# How channel-length modulation responds to changes in a double-gate fin

## The question

An n-channel fin of thickness $t_{si}$ = 8 nm carries on each sidewall an oxide of thickness $t_{ox}$ = 1 nm and a gate of length $L$ = 50 nm. It is biased at a gate overdrive $V_{gt}=V_{gs}-V_t$ = 0.4 V and a drain voltage $V_{ds}$ = 0.8 V. In saturation the electrons cross a stretch of length $\Delta L$ next to the drain at their saturation velocity. This stretch grows with $V_{ds}$ and the drain current $I_d$ grows with it, which is channel-length modulation. We measure the effect by the output conductance $g_{ds}=\partial I_d/\partial V_{ds}$ and by the Early voltage, defined here as $V_A=I_d/g_{ds}$.

The device is a model with assumed parameters: relative permittivities of 12 for the fin and 4 for the oxide, a mobility $\mu$ = 200 cm²/(V s), a saturation velocity $v_{sat}$ = 1.0 × 10⁷ cm/s and a fin height $H$ = 40 nm. All results below belong to this model.

**In which direction, and by how much, do $\Delta L$, $I_d$ and $V_A$ move under each of the following changes, made one at a time?**

- **A.** The fin is thinned to 6 nm.
- **B.** The oxide is thinned to 0.75 nm.
- **C.** The drain voltage is raised to 1.0 V.
- **D.** The gate is shortened to 40 nm.
- **E.** The mobility is raised to an assumed 250 cm²/(V s) at fixed $v_{sat}$.
- **F.** The overdrive is raised to 0.5 V.

## The model

### Premises

1. The fin is undoped and controlled by its two sidewall gates. Its potential $V(y)$ is uniform over thickness and height, with $y$ running toward the drain. It is zero at the source end and $V_{ds}$ at the drain end.
2. The field in each oxide is normal to the gate, and each gate carries a charge $C_{ox}(V_{gt}-V)$ per unit area, with $C_{ox}=\varepsilon_{ox}/t_{ox}$. The threshold voltage $V_t$ is a constant, independent of bias and geometry. The symbols $\varepsilon_{si}$ and $\varepsilon_{ox}$ denote absolute permittivities.
3. The current is a drift current. With the field magnitude $E=dV/dy$, the electron speed is $v=\mu E/(1+E/E_s)$ up to the onset field $E_s$, and $v_{sat}$ above it. Continuity of the speed requires $E_s=2v_{sat}/\mu$.
4. Between the source and the point where $E=E_s$, the gradual-channel approximation applies: the curvature of $V$ is dropped from Gauss's law. Potential, field and mobile charge are continuous at that point.

Let $Q>0$ be the magnitude of the electron charge per unit sidewall area, counted over the whole fin thickness, so that $I_d=HQv$. Gauss's law for a slice of the fin reads

$$\varepsilon_{si}t_{si}\frac{d^2V}{dy^2}+2C_{ox}(V_{gt}-V)=Q. \tag{1}$$

### The saturated region

Put $y=0$ at the saturation point and call the potential there $V_{dsat}$. Beyond this point both the current and the speed are constant, so $Q$ is constant too. Premise 4 fixes its value as $Q=2C_{ox}(V_{gt}-V_{dsat})$. Equation (1) becomes

$$\frac{d^2V}{dy^2}=\frac{V-V_{dsat}}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_{si}t_{si}t_{ox}}{2\varepsilon_{ox}}}. \tag{2}$$

The solution with $V(0)=V_{dsat}$ and initial slope $E_s$ is $V=V_{dsat}+\lambda E_s\sinh(y/\lambda)$. Its field, $E_s\cosh(y/\lambda)$, stays at or above $E_s$, as a saturated speed requires. Setting $V=V_{ds}$ at $y=\Delta L$ gives

$$\Delta L=\lambda\,\operatorname{asinh}\frac{V_{ds}-V_{dsat}}{\lambda E_s}. \tag{3}$$

With $u=\Delta L/\lambda$, the field peaks at the drain end at

$$E_m=E_s\cosh u=\sqrt{E_s^2+\frac{(V_{ds}-V_{dsat})^2}{\lambda^2}}. \tag{4}$$

### The source-side region

The rest of the channel has length $L_e=L-\Delta L$ and charge $Q=2C_{ox}(V_{gt}-V)$. Premise 3 gives $I_d(1+E/E_s)=H\mu QE$, and integration over $L_e$ yields

$$I_d\left(L_e+\frac{V_{dsat}}{E_s}\right)=2C_{ox}H\mu\left(V_{gt}V_{dsat}-\tfrac12V_{dsat}^2\right).$$

The same current enters the saturated region, where $I_d=G(V_{gt}-V_{dsat})$ with $G=2C_{ox}Hv_{sat}$. Eliminating $I_d$ and using $\mu=2v_{sat}/E_s$ gives

$$V_{dsat}=\frac{V_{gt}E_sL_e}{V_{gt}+E_sL_e}=(1-s)V_{gt},\qquad s=\frac{V_{gt}}{V_{gt}+E_sL_e}, \tag{5}$$

$$I_d=GsV_{gt}=\frac{GV_{gt}^2}{V_{gt}+E_sL_e}. \tag{6}$$

Here $0<s<1$. Since $V_{dsat}$ depends on $L_e$, equations (3) and (5) must be solved together. They combine into one equation for $\Delta L$:

$$V_{ds}=\frac{V_{gt}E_s(L-\Delta L)}{V_{gt}+E_s(L-\Delta L)}+\lambda E_s\sinh\frac{\Delta L}{\lambda}. \tag{7}$$

### Small changes

Differentiating (5) gives $\delta V_{dsat}=(1-s)^2\delta V_{gt}+s^2(E_s\,\delta L_e+L_e\,\delta E_s)$. With the abbreviation $D=\cosh u-s^2$, the differential of (7) is then

$$\begin{aligned}E_sD\,\delta(\Delta L)={}&\delta V_{ds}+E_s(u\cosh u-\sinh u)\,\delta\lambda-E_ss^2\,\delta L\\&-(s^2L_e+\lambda\sinh u)\,\delta E_s-(1-s)^2\,\delta V_{gt}.\end{aligned} \tag{8}$$

Because $\cosh u\ge1>s^2$, $D$ is positive and the right side of (7) increases with $\Delta L$. There is therefore a single root with $0<\Delta L<L$ when

$$\frac{V_{gt}E_sL}{V_{gt}+E_sL}<V_{ds}<\lambda E_s\sinh\frac{L}{\lambda}.$$

This interval and the four premises are the range of validity.

For a change of drain voltage, (8) gives $\delta(\Delta L)=\delta V_{ds}/(E_sD)$, and (6) gives $\delta I_d=GE_ss^2\,\delta(\Delta L)$. Hence

$$g_{ds}=\frac{Gs^2}{D},\qquad V_A=(V_{gt}+E_sL_e)\,D. \tag{9}$$

A simpler form of $V_A$ serves for reasoning. The difference $D-\sinh u=e^{-u}-s^2$ is smaller than 1 in magnitude. Replacing $D$ by $\sinh u=(V_{ds}-V_{dsat})/(\lambda E_s)$ thus makes a relative error below $1/D$, and with (5) it gives

$$V_A\approx\frac{(V_{ds}-V_{gt})L_e+V_{ds}V_{gt}/E_s}{\lambda}. \tag{10}$$

## The reference device

The inputs give $\lambda$ = 3.46 nm and $E_s$ = 10 mV/nm. Saturation begins at a drain voltage of 0.222 V, below the applied value. Solving (7) gives the following operating point.

| Quantity | Value |
|---|---|
| $\Delta L$ | 12.3 nm |
| $L_e$ | 37.7 nm |
| $V_{dsat}$ | 0.194 V |
| $u$ | 3.56 |
| $s$ | 0.515 |
| $D$ | 17.3 |
| $I_d$ | 58.4 µA |
| $g_{ds}$ | 4.35 µS |
| $V_A$ | 13.4 V |
| $E_m$ | 175 mV/nm |

The simpler form (10) gives 13.6 V for the Early voltage.

Define the sensitivity to a parameter $p$ as $S_p=\partial\ln\Delta L/\partial\ln p$. Each sensitivity follows from one term of (8).

| $p$ | $S_p$ | Sign | Reference value |
|---|---|---|---|
| $\lambda$ | $(\cosh u-u^{-1}\sinh u)/D$ | positive | 0.730 |
| $V_{ds}$ | $V_{ds}/(E_sD\,\Delta L)$ | positive | 0.376 |
| $L$ | $-s^2L/(D\,\Delta L)$ | negative | −0.0624 |
| $E_s$ | $-(s^2L_e+\lambda\sinh u)/(D\,\Delta L)$ | negative | −0.332 |
| $V_{gt}$ | $-(1-s)^2V_{gt}/(E_sD\,\Delta L)$ | negative | −0.0443 |

The inequalities $\cosh u>u^{-1}\sinh u>1>s^2$ show that $0<S_\lambda<1$. The signs hold throughout the range of validity, so they also apply to finite changes within it.

Two scaling properties of (7) check the table. Multiplying both voltages and $E_s$ by one factor leaves $\Delta L$ unchanged, so $S_{V_{ds}}+S_{V_{gt}}+S_{E_s}=0$. Multiplying $\lambda$ and $L$ by one factor while dividing $E_s$ by it multiplies $\Delta L$ by that factor, so $S_\lambda+S_L-S_{E_s}=1$.

## Prediction by reasoning

When a parameter is multiplied by $r$, we hold its sensitivity at the reference value and estimate that $\Delta L$ is multiplied by $r^{S_p}$. The resulting $L_e$ goes into (6) for the current and into (10) for the Early voltage. Each estimate is compared with the value that the same formula gives for the reference device.

### A. Thinner fin

Since $\lambda\propto\sqrt{t_{si}}$, the length $\lambda$ falls by 13.4 %. The potential climbs more steeply and reaches $V_{ds}$ sooner, so $\Delta L$ shrinks. Because $S_\lambda<1$, it shrinks by a smaller fraction than $\lambda$: the estimate is 10.0 %.

The source-side region lengthens, which lowers the current by an estimated 1.6 %. In (9), $u$ grows, $s$ falls and $L_e$ grows, so both factors of $V_A$ increase. Equation (10) predicts a rise of 16.7 %.

### B. Thinner oxide

The two thicknesses enter (7) through their product in $\lambda$. The oxide is thinned by the same ratio as the fin in case A, so $\Delta L$ and $V_A$ respond just as they did there.

The current differs, because $G\propto1/t_{ox}$. It is 1.33 times the current of case A, an estimated 31.3 % above the reference.

### C. Higher drain voltage

The saturated region must absorb more voltage, so it lengthens. At the reference bias $S_{V_{ds}}$ = 0.376 is below 1, so a rise of 25 % in $V_{ds}$ lengthens $\Delta L$ by a smaller fraction, an estimated 8.8 %.

The shorter $L_e$ raises the current by 1.4 %. The drain voltage appears in both terms of the numerator of (10), and the predicted rise of $V_A$ is 31.6 %.

### D. Shorter gate

Equation (3) does not contain $L$, so the gate length acts on $\Delta L$ through $V_{dsat}$. A shorter source-side region reaches the onset field at a lower potential and leaves more voltage for the saturated region. Hence $\Delta L$ grows, by an estimated 1.4 %.

The length $L_e$ loses the 10 nm taken from the gate as well as this growth, and the current rises by 15.1 %. Since $V_{ds}>V_{gt}$ here, the coefficient of $L_e$ in (10) is positive. The Early voltage therefore falls, by an estimated 8.6 %.

### E. Higher mobility

At fixed $v_{sat}$ the onset field falls by 20 %. This lowers $V_{dsat}$ and also lowers the slope with which the potential enters the saturated region. Both effects lengthen $\Delta L$, together by an estimated 7.7 %.

The product $E_sL_e$ falls while $G$ is unchanged, so the current rises, by 12.0 %. In (10) the growth of $V_{ds}V_{gt}/E_s$ outweighs the loss in $L_e$, and $V_A$ rises by an estimated 16.2 %.

### F. Higher overdrive

A larger $V_{gt}$ raises $V_{dsat}$ and leaves less voltage for the saturated region. Hence $\Delta L$ shrinks, by an estimated 1.0 %.

The numerator of (6) grows by a larger factor than the denominator, and the current rises by 38.2 %. The coefficient of $V_{gt}$ in (10) is $(V_{ds}/E_s-L_e)/\lambda$. It is positive here, because $V_{ds}/E_s$ = 80 nm exceeds $L_e$. The predicted rise of $V_A$ is 9.1 %.

## Calculation

For each case we now solve (7) with the changed parameter and evaluate (4), (6) and (9). The table lists changes from the reference device in percent, with positive entries for increases and the predictions in parentheses.

| Case | $\Delta L$ (nm) | Change of $\Delta L$ | Change of $I_d$ | Change of $V_A$ |
|---|---|---|---|---|
| A, fin | 11.1 | -10.0 (-10.0) | -1.6 (-1.6) | 16.9 (16.7) |
| B, oxide | 11.1 | -10.0 (-10.0) | 31.2 (31.3) | 16.9 (16.7) |
| C, drain voltage | 13.3 | 8.1 (8.8) | 1.3 (1.4) | 32.1 (31.6) |
| D, gate length | 12.5 | 1.4 (1.4) | 15.1 (15.1) | -9.0 (-8.6) |
| E, mobility | 13.2 | 7.4 (7.7) | 11.9 (12.0) | 16.2 (16.2) |
| F, overdrive | 12.2 | -1.0 (-1.0) | 38.2 (38.2) | 8.6 (9.1) |

Every prediction has the calculated sign and lies within one percentage point of the calculated change. The output conductance and the peak field respond as follows, again in percent.

| Case | Change of $g_{ds}$ | Change of $E_m$ |
|---|---|---|
| A, fin | -15.8 | 14.8 |
| B, oxide | 12.3 | 14.8 |
| C, drain voltage | -23.3 | 33.4 |
| D, gate length | 26.5 | 5.1 |
| E, mobility | -3.7 | 4.0 |
| F, overdrive | 27.2 | -3.5 |

**The direction of the change in $\Delta L$ does not fix that of $V_A$.** Cases C, D and E all lengthen the saturated region, yet $V_A$ rises in C and E and falls in D. By (9), $V_A$ is the product of two factors: $D$, which sets how slowly the saturation point moves with drain voltage at a given $E_s$, and $V_{gt}+E_sL_e$, which sets how weakly the current responds to that motion. In case D the second factor falls by more than the first can make up.

The Early voltage climbs almost linearly with $V_{ds}$, as the plot of (9) at $V_{gt}$ = 0.4 V shows, and for the reference device the simpler form (10) follows it closely. The higher mobility of 250 cm²/(V s) raises $V_A$ over the whole range shown. The shorter gate of 40 nm lowers it only above a crossing near $V_{ds}=V_{gt}$, where the coefficient of $L_e$ in (10) changes sign.

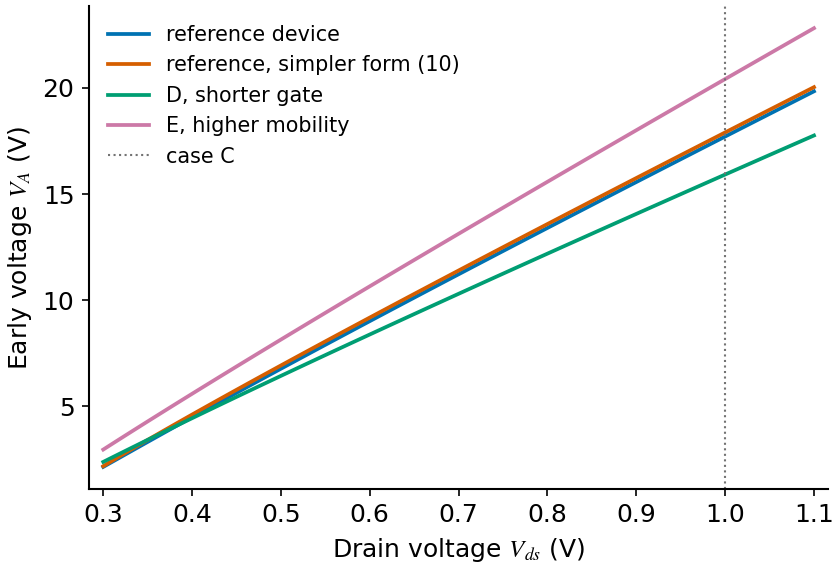

**Equal changes of $\lambda$ can move $g_{ds}$ in opposite directions.** Cases A and B share the ratio $s^2/D$. The thinner fin lowers $g_{ds}$ through this ratio. The thinner oxide raises $G$ by a larger factor than the ratio falls, so $g_{ds}$ rises.

**A smaller $\lambda$ raises the peak field along with the Early voltage.** Reducing $\lambda$ increases $u$, and $\cosh u$ enters both (4) and (9). In cases A and B the gain of 16.9 % in $V_A$ comes with a rise of $E_m$ from 175 to 201 mV/nm.